# Poisson limits for a soft-error rate: scaling and regimes

A memory array runs on a mountain and records $k$ = 25 soft-error events. Which constant rates $\lambda$ are compatible with that count?

**Premises.** Events are independent, one particle strike counts as one event however many cells it upsets, and the expected count is $\mu=\lambda X$, where the exposure $X$ is capacity times time. Then the count $N$ obeys Poisson's law. The error probability $\alpha$ is split equally between the two ends, and $\chi^2_{p;\nu}$ denotes the value below which a chi-square variable with $\nu$ degrees of freedom lies with probability $p$.

## 1. Dimensions first

$X$ has the unit Mbit h, $\lambda$ its inverse, and $k$ and $\alpha$ are pure numbers.

**Predict:** how can a limit on $\lambda$ depend on $X$ at fixed $k$ and $\alpha$?

The sole dimensionless product of $\lambda$ and $X$, up to powers, is $\lambda X$. Hence

$$\lambda_L=\frac{\mu_L(k,\alpha)}{X},\qquad \lambda_U=\frac{\mu_U(k,\alpha)}{X}.$$

Doubling $X$ at the same count halves both limits and leaves their ratio unchanged.

## 2. The two functions

The upper limit is the mean at which a count of $k$ or fewer has probability $\alpha/2$. The lower limit is the mean at which a count of $k$ or more has that probability. Repeated integration by parts gives

$$P(N\le k;\mu)=\sum_{n=0}^{k}\frac{e^{-\mu}\mu^n}{n!}=\int_\mu^\infty\frac{t^k e^{-t}}{k!}\,dt .$$

The integrand is a gamma density of shape $k+1$. Twice such a variable is chi-square with $2k+2$ degrees of freedom. The lower condition involves shape $k$ in the same way, so

$$\mu_L=\tfrac12\chi^2_{\alpha/2;\,2k},\qquad \mu_U=\tfrac12\chi^2_{1-\alpha/2;\,2k+2}.$$

For $k=0$ the lower limit is set to 0.

**Predict:** is the coverage equal to $1-\alpha$, or at least $1-\alpha$?

Let the true mean be $\mu$, and let $k^*$ be the largest count with $\mu_U(k^*)<\mu$. The upper limit fails for $N\le k^*$. Since $P(N\le k^*;\mu)$ falls with $\mu$, this failure has probability below $\alpha/2$. If no such $k^*$ exists, it has probability 0. The lower end follows likewise, so the coverage is at least $1-\alpha$.

## 3. Small and large counts

**Small $k$.** At $k=0$, $e^{-\mu_U}=\alpha/2$ gives $\mu_U=\ln(2/\alpha)$. A one-sided limit puts all of $\alpha$ at the upper end and gives $\lambda_U=-\ln(\alpha)/X$. The first event lifts the lower limit from 0 to

$$\mu_L(1)=-\ln(1-\alpha/2)=\frac{\alpha}{2}+\frac{\alpha^2}{8}+\dots$$

**Large $k$.** Define $z$ by $\Phi(z)=1-\alpha/2$, with $\Phi$ the standard normal distribution function and $\varphi$ its density.

**Predict:** the leading limits are $k\pm z\sqrt k$. Is the next correction symmetric about $k$?

Write a gamma variable of shape $a$ as $T=a+s\sqrt a$. Stirling's formula and an expansion of the logarithm give the density of $s$:

$$\varphi(s)\left[1+\frac{s^3/3-s}{\sqrt a}+O(a^{-1})\right].$$

Integration gives the distribution function

$$\Phi(s)+\frac{1-s^2}{3\sqrt a}\,\varphi(s)+O(a^{-1}).$$

Setting this equal to $\Phi(\pm z)$ yields $s=\pm z+(z^2-1)/(3\sqrt a)+O(a^{-1})$. With $a=k+1$ above and $a=k$ below,

$$\mu_U=k+z\sqrt k+\frac{z^2+2}{3}+O(k^{-1/2}),$$

$$\mu_L=k-z\sqrt k+\frac{z^2-1}{3}+O(k^{-1/2}).$$

The correction is not symmetric: the midpoint moves up by $(2z^2+1)/6$, and the full width becomes $2z\sqrt k+1$.

**Crossovers.** The leading lower limit $k-z\sqrt k$ reaches zero at $k=z^2$. The upper correction equals the leading displacement $z\sqrt k$ at $k=[(z^2+2)/(3z)]^2$. For $\alpha$ = 0.05 these counts are 3.84 and 0.987. The observed count lies above both.

The exact limits are compared with the leading forms $k\pm z\sqrt k$, all divided by $k$ and drawn as continuous functions of the count, at fixed $\alpha$ = 0.05. Both exact curves lie above their leading forms, with the larger gap at the upper end, and the gaps close as $k$ grows. Below $k=z^2$ the leading lower limit is negative, while the exact one stays positive.

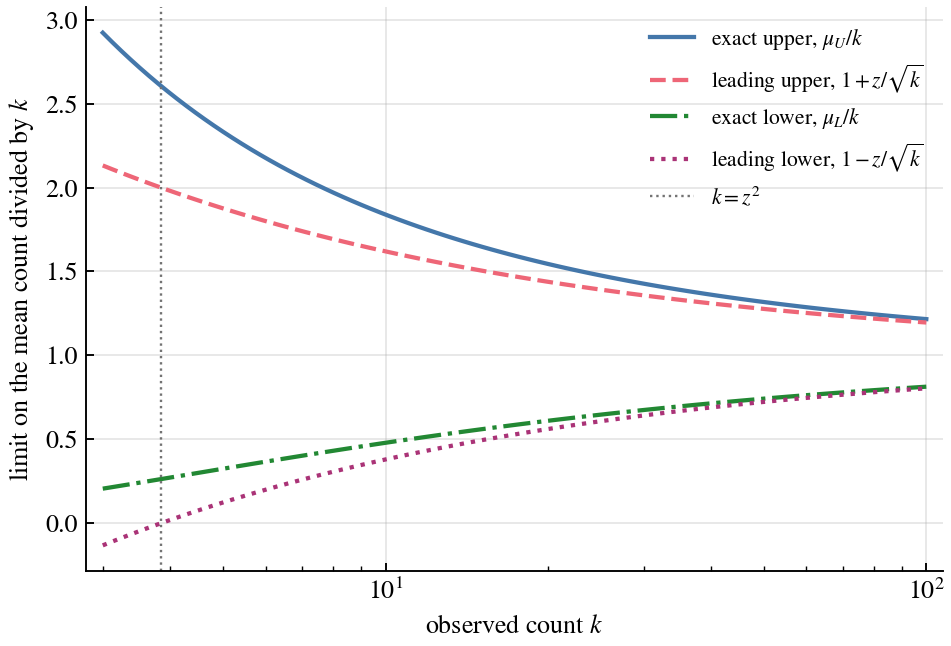

## 4. Small and large error probability

**Small $\alpha$, lower end, $k\ge1$.** The tail starts as

$$P(N\ge k;\mu)=\frac{\mu^k}{k!}\left(1-\frac{k\mu}{k+1}+\dots\right).$$

Equating it to $\alpha/2$ gives

$$\mu_L=\mu_0\left(1+\frac{\mu_0}{k+1}+\dots\right),\qquad \mu_0=\left(\frac{k!\,\alpha}{2}\right)^{1/k}.$$

**Small $\alpha$, upper end.** Factoring out the last term of the Poisson sum gives $e^{-\mu}\mu^k(1+k/\mu+\dots)/k!$. With $\ell=\ln(2/\alpha)$,

$$\mu_U=\ell+k\ln\ell-\ln k!+o(1)\qquad(\alpha\to0,\ k\text{ fixed}).$$

**Predict:** what happens to the interval as $\alpha\to1$? Does it shrink to a point?

Both tails become one half, so the limits tend to the medians $M_k$ and $M_{k+1}$ of gamma variables with shapes $k$ and $k+1$. With $g_a$ the density of shape $a$, the leading corrections are

$$\mu_U=M_{k+1}+\frac{1-\alpha}{2g_{k+1}(M_{k+1})}+\dots,$$

$$\mu_L=M_k-\frac{1-\alpha}{2g_k(M_k)}+\dots$$

For the observed count the medians are 24.7 and 25.7. The interval keeps a finite width because the count is discrete: setting $z=0$ in Section 3 gives a width tending to 1 at large $k$.

**Crossover.** Define the border between the normal and far-tail regimes by $z=\sqrt k$, where the leading displacement equals the count. This gives $\alpha_\times=\operatorname{erfc}\sqrt{k/2}$, here 5.73 × 10⁻⁷. The chosen $\alpha$ lies above it, on the normal side.

## 5. Short and long exposure

Now hold the true rate fixed and let $m=\lambda X$ vary.

**Short exposure.** The probability of no event is $e^{-m}=1-m+m^2/2-\dots$. In that outcome the central upper limit exceeds the true rate by the factor $\ln(2/\alpha)/m$.

**Long exposure.** Write $N=m+\xi\sqrt m$, with $\xi$ held fixed. Half the interval width divided by the true rate is

$$w=\frac{z}{\sqrt m}+\frac{1+z\xi}{2m}+O(m^{-3/2}).$$

The leading term equals 1 at $m=z^2$, so the crossover exposure is $X_\times=z^2/\lambda$.

**Predict:** if exposure and count both grow fourfold, does the relative half-width halve?

Relative to the estimate $k/X$, the half-width is $z/\sqrt k+1/(2k)$ to this order. The first term halves and the second falls to a quarter. The two-term values are 0.412 at the present count and 0.201 at four times that count.

## 6. The mountain test in numbers

The exercise specifies 400 devices of 16 Mbit each, running for 2000 h. Thus $X$ = 1.28 × 10⁷ Mbit h. One FIT is one event per billion hours. With $\alpha$ = 0.05:

| Quantity | Mean count | Rate in FIT/Mbit |
|---|---|---|
| Lower limit | 16.2 | 1260 |
| Estimate $k/X$ | 25 | 1950 |
| Upper limit | 36.9 | 2880 |

**Check the expansion:** its three terms give 16.1 and 36.7 for the limiting mean counts.

Taking the estimate as the true rate, the crossover $m=z^2$ comes after 307 h of this test.

**Predict:** what would zero events in the same exposure have shown?

The one-sided upper limit would be 234 FIT/Mbit at the same $\alpha$.

**Move the result to a reference site.** Let the mountain particle flux be $A$ times the reference flux, with an assumed $A$ = 8 taken as known without error. Let every counted event have a rate proportional to this flux. The equivalent reference exposure is $AX$, so both limits divide by $A$. The model's reference rate then lies between 158 and 360 FIT/Mbit, with coverage of at least $1-\alpha$ under the stated premises.